# Driving force at the sides of a straight blister

## Statement

A film of thickness $h$ carries a compressive stress of magnitude $\sigma$. It has lost its bond to a rigid substrate over a long straight strip of width $2b$ and has buckled away from it. Let $E$ be Young's modulus of the film, $\nu$ its Poisson ratio, and $E'=E/(1-\nu^2)$. The strip buckles when $\sigma$ exceeds

$$\sigma_c=\frac{\pi^2E'}{12}\left(\frac hb\right)^2 .$$

For $\sigma>\sigma_c$ the energy released per unit of newly debonded area at either side is

$$G=\frac{h}{2E'}(\sigma-\sigma_c)(\sigma+3\sigma_c).$$

Let $\sigma$, $h$ and $E'$ be fixed while the half-width $b$ varies. Then $G$ has its maximum where $\sigma_c=\sigma/3$, and

$$G_{\max}=\frac43\,G_0,\qquad G_0=\frac{h\sigma^2}{2E'} .$$

The half-width at the maximum is $\sqrt3$ times the half-width $b_0$ at which buckling begins:

$$b_0=\pi h\sqrt{\frac{E'}{12\sigma}} .$$

## Premises and conventions

The axis $x$ runs along the blister, $y$ across it and $z$ upward from the middle plane of the film. The debonded strip is $|y|<b$. Tensile stress is positive, so the initial stress across the strip is $\sigma_{yy}=-\sigma$ with $\sigma>0$.

1. The film is linearly elastic and isotropic. Its initial stress is uniform through the thickness and has no shear component. The stress $\sigma_{zz}$ is zero.
2. The film is a thin plate with small slopes. Its strain includes the square of the slope, and its curvature is $w''$, where $w(y)$ is the deflection and a prime on a function means $d/dy$.
3. The substrate is rigid. With $v(y)$ the added in-plane displacement, the edges are clamped: $v=w=w'=0$ at $y=\pm b$.
4. The blister is long and uniform in $x$. Buckling adds no strain along $x$ and no shear strain in the plane.
5. No pressure or other external load acts on the debonded film. Both sides remain straight and advance symmetrically.

Energies are counted per unit length along $x$, relative to the flat film under its initial stress.

## Proof

### Step 1: the energy

The strain added by buckling at height $z$ is

$$\varepsilon_{yy}=e-zw'',\qquad e=v'+\tfrac12w'^2 .$$

Because the added $\varepsilon_{xx}$ and $\sigma_{zz}$ vanish, Hooke's law gives an added stress $E'\varepsilon_{yy}$ across the strip. The change of energy per unit volume is therefore $-\sigma\varepsilon_{yy}+\tfrac12E'\varepsilon_{yy}^2$. The initial stress along $x$ does no work, since the added strain along $x$ is zero.

Integration over $-h/2<z<h/2$ removes the terms linear in $z$ and leaves

$$U=\int_{-b}^{b}\left[-\sigma he+\tfrac12E'he^2+\tfrac12D\,w''^2\right]dy,\qquad D=\frac{E'h^3}{12}.$$

### Step 2: equilibrium

Define the membrane force per unit length by $N=h(-\sigma+E'e)$. A small variation of $v$ and $w$ changes the energy by

$$\delta U=\int_{-b}^{b}\left[N(\delta v'+w'\,\delta w')+D\,w''\,\delta w''\right]dy .$$

The variations and $\delta w'$ vanish at the clamped edges. Integration by parts then gives the two equilibrium equations

$$N'=0,\qquad D\,w''''-(Nw')'=0 .$$

So $N$ is constant, and with it $e$. Write $N=-P$ and $P=hs$, where $s$ is the compressive stress remaining in the buckled film. The definition of $N$ gives

$$e=\frac{\sigma-s}{E'},\qquad D\,w''''+P\,w''=0 .$$

Two integral relations follow. First, $v$ vanishes at both edges, so integrating $e=v'+\tfrac12w'^2$ across the strip yields

$$2be=\frac12\int_{-b}^{b}w'^2\,dy .$$

Second, multiplying the equation for $w$ by $w$ and integrating by parts yields

$$D\int_{-b}^{b}w''^2\,dy=P\int_{-b}^{b}w'^2\,dy=4bPe .$$

For a film that is not flat, both integrals are positive. Hence $P>0$ and $e>0$, which requires $0<s<\sigma$.

### Step 3: the energy of a buckled state

By the second relation the bending energy is $2bPe=2bhse$. The total energy is

$$U=2bh\left[-\sigma e+\tfrac12E'e^2+se\right].$$

Inserting $e=(\sigma-s)/E'$ gives

$$U=-\frac{bh}{E'}(\sigma-s)^2 .$$

This holds for every buckled equilibrium state. The flat state has $U=0$. The state of lowest energy is therefore the one with the smallest admissible $s$, provided that this $s$ is below $\sigma$.

### Step 4: the smallest admissible stress

With $k^2=P/D$ the general solution for the deflection is

$$w=c_0+c_1y+c_2\cos ky+c_3\sin ky .$$

The edge conditions are symmetric in $y$, so the even and odd parts satisfy them separately.

- **Even part.** The condition $w'(b)=0$ requires $\sin kb=0$ for nonzero $c_2$. The smallest positive solution is $kb=\pi$.
- **Odd part.** The conditions $c_1b+c_3\sin kb=0$ and $c_1+c_3k\cos kb=0$ require $\sin kb=kb\cos kb$. For $0<kb<\pi/2$ this fails because $\tan kb>kb$. For $\pi/2\le kb\le\pi$ the right side is zero or negative while the left side is positive or zero, and the two sides are never equal. Every odd solution thus has $kb>\pi$.

The smallest value is $kb=\pi$. It gives $P=\pi^2D/b^2$, and $s=P/h$ becomes

$$\sigma_c=\frac{\pi^2D}{hb^2}=\frac{\pi^2E'}{12}\left(\frac hb\right)^2 .$$

With $w(b)=0$, and with the sign chosen so that the film rises from the substrate, the shape is

$$w=\frac A2\left(1+\cos\frac{\pi y}{b}\right),\qquad A>0 .$$

The first integral relation of Step 2 now gives

$$e=\frac{\pi^2A^2}{16b^2}=\frac{\sigma-\sigma_c}{E'},\qquad A=h\sqrt{\frac43\left(\frac{\sigma}{\sigma_c}-1\right)} .$$

The largest slope is $\pi A/(2b)=2\sqrt e$. Its square is below $4\sigma/E'$, so the small-slope premise is met when $4\sigma/E'\ll1$.

### Step 5: the driving force

When each side advances by $db$, the debonded area per unit length grows by $2\,db$. The strip newly released had zero energy in the chosen reference, the rigid substrate stores none, and no external load does work. By symmetry both sides have the same driving force:

$$G=-\frac12\frac{dU}{db}=\frac{h}{2E'}\frac{d}{db}\left[b(\sigma-\sigma_c)^2\right].$$

The derivative is taken at fixed $\sigma$. Since $\sigma_c$ is proportional to $b^{-2}$, $d\sigma_c/db=-2\sigma_c/b$. Therefore

$$G=\frac{h}{2E'}\left[(\sigma-\sigma_c)^2+4\sigma_c(\sigma-\sigma_c)\right]
=\frac{h}{2E'}(\sigma-\sigma_c)(\sigma+3\sigma_c).$$

The two terms in the square bracket have separate meanings. The first gives the energy $\tfrac12E'he^2$ of the added membrane strain. The second gives the bending energy per unit area at the edge: from $w''(b)=\pi^2A/(2b^2)$,

$$\frac12D\,w''(b)^2=\frac{\pi^4DA^2}{8b^4}=\frac{2h\sigma_c(\sigma-\sigma_c)}{E'} .$$

### Step 6: the maximum

Let $q=\sigma_c/\sigma=(b_0/b)^2$. A buckled blister has $0<q<1$. Completing the square gives

$$\frac{G}{G_0}=(1-q)(1+3q)=\frac43-3\left(q-\frac13\right)^2 .$$

The maximum is $4/3$, reached at $q=1/3$, which means $\sigma=3\sigma_c$ and $b=\sqrt3\,b_0$. This proves the statement. $\square$

At the maximum the membrane term contributes $\tfrac49G_0$ and the bending term $\tfrac89G_0$. Edge bending thus supplies two thirds of the driving force there.

The maximum belongs to a variation of width. At fixed width, $\partial G/\partial\sigma=h(\sigma+\sigma_c)/E'>0$, so $G$ rises with stress throughout the buckled range.

## Consequence: growth and arrest

As $b$ grows from $b_0$, the driving force rises from zero, passes $G_0$ at $q=2/3$, reaches $\tfrac43G_0$, and then falls toward $G_0$ from above.

Let the interface have a toughness $\Gamma$ that is the same at all widths, and let a side advance when $G>\Gamma$. For $G_0<\Gamma<\tfrac43G_0$, the equation $G=\Gamma$ has two solutions:

$$q_{1,2}=\frac{1\pm\sqrt{4-3\Gamma/G_0}}{3},\qquad b_{1,2}=\frac{b_0}{\sqrt{q_{1,2}}} .$$

The upper sign gives the smaller half-width $b_1$. There $G$ rises through $\Gamma$, so a small advance leaves the side above the threshold. At $b_2$, $G$ falls through $\Gamma$, so a small advance leaves it below the threshold and the side is arrested.

## Numerical illustration: tantalum on a low-k dielectric

Consider a tantalum barrier film with $h=$ 100 nm and compressive stress $\sigma=$ 2 GPa. The low-k dielectric is modelled as a rigid support, and the interface has an assumed toughness $\Gamma=$ 1.1 J/m². The film is modelled as bcc tantalum with randomly oriented grains and the elastic constants of the bulk solid.

The compiled room-temperature constants (Blaschke) are $C_{11}=$ 260.2 GPa, $C_{12}=$ 154.4 GPa and $C_{44}=$ 82.55 GPa. The bulk modulus is $\kappa=(C_{11}+2C_{12})/3$. The shear modulus $\mu$ is taken as the Hill average, the mean of the Voigt and Reuss values

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .$$

With $E=9\kappa\mu/(3\kappa+\mu)$ and $\nu=(3\kappa-2\mu)/[2(3\kappa+\mu)]$, the modulus needed here is

$$E'=\frac{4\mu(3\kappa+\mu)}{3\kappa+4\mu} .$$

The values are $\kappa=$ 190 GPa, $\mu=$ 69.1 GPa and $E'=$ 209 GPa. They give $G_0=$ 0.959 J/m², and the assumed toughness lies between $G_0$ and $\tfrac43G_0$. The characteristic widths of this model are:

| State | $b$ (µm) | $\sigma_c$ (GPa) | $G$ (J/m²) |
|---|---:|---:|---:|
| Buckling begins, $b_0$ | 0.926 | 2 | 0 |
| Growth threshold, $b_1$ | 1.21 | 1.17 | 1.10 |
| Maximum, $\sqrt3\,b_0$ | 1.60 | 0.667 | 1.28 |
| Arrest, $b_2$ | 3.19 | 0.168 | 1.10 |

At the maximum the deflection at the crest of the blister is 163 nm. The bound $4\sigma/E'$ on the squared slope is 0.0384. In this model a blister with a half-width between $b_1$ and $b_2$ has enough driving force to widen, and its sides meet the arrest condition at $b_2=$ 3.19 µm.

The driving force $G$ is plotted against the half-width $b$ for the tantalum film, with $h=$ 100 nm, $\sigma=$ 2 GPa and $E'=$ 209 GPa held fixed. It rises steeply through the assumed toughness $\Gamma=$ 1.1 J/m² at $b_1$, passes its maximum, and falls much more gradually through $\Gamma$ at $b_2$. Between these two widths the curve lies above the toughness line, so the sides advance.

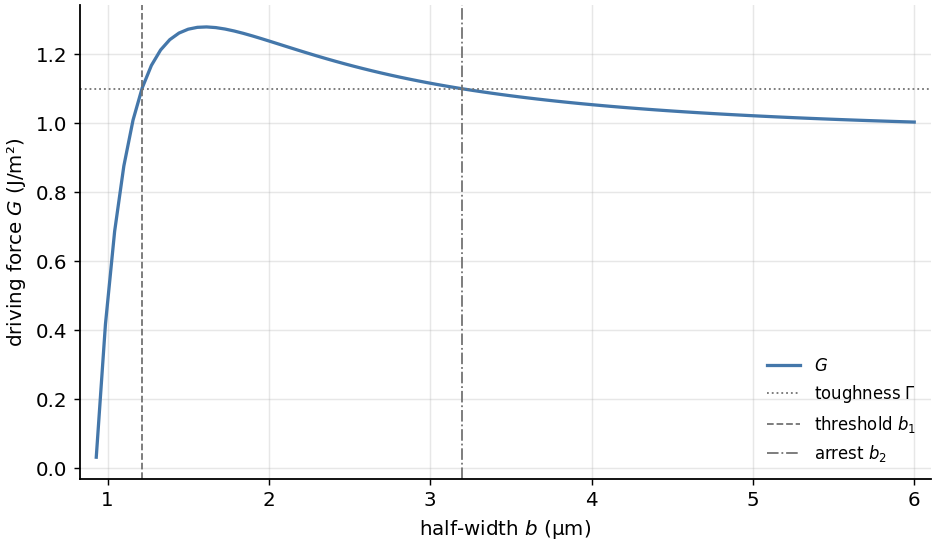

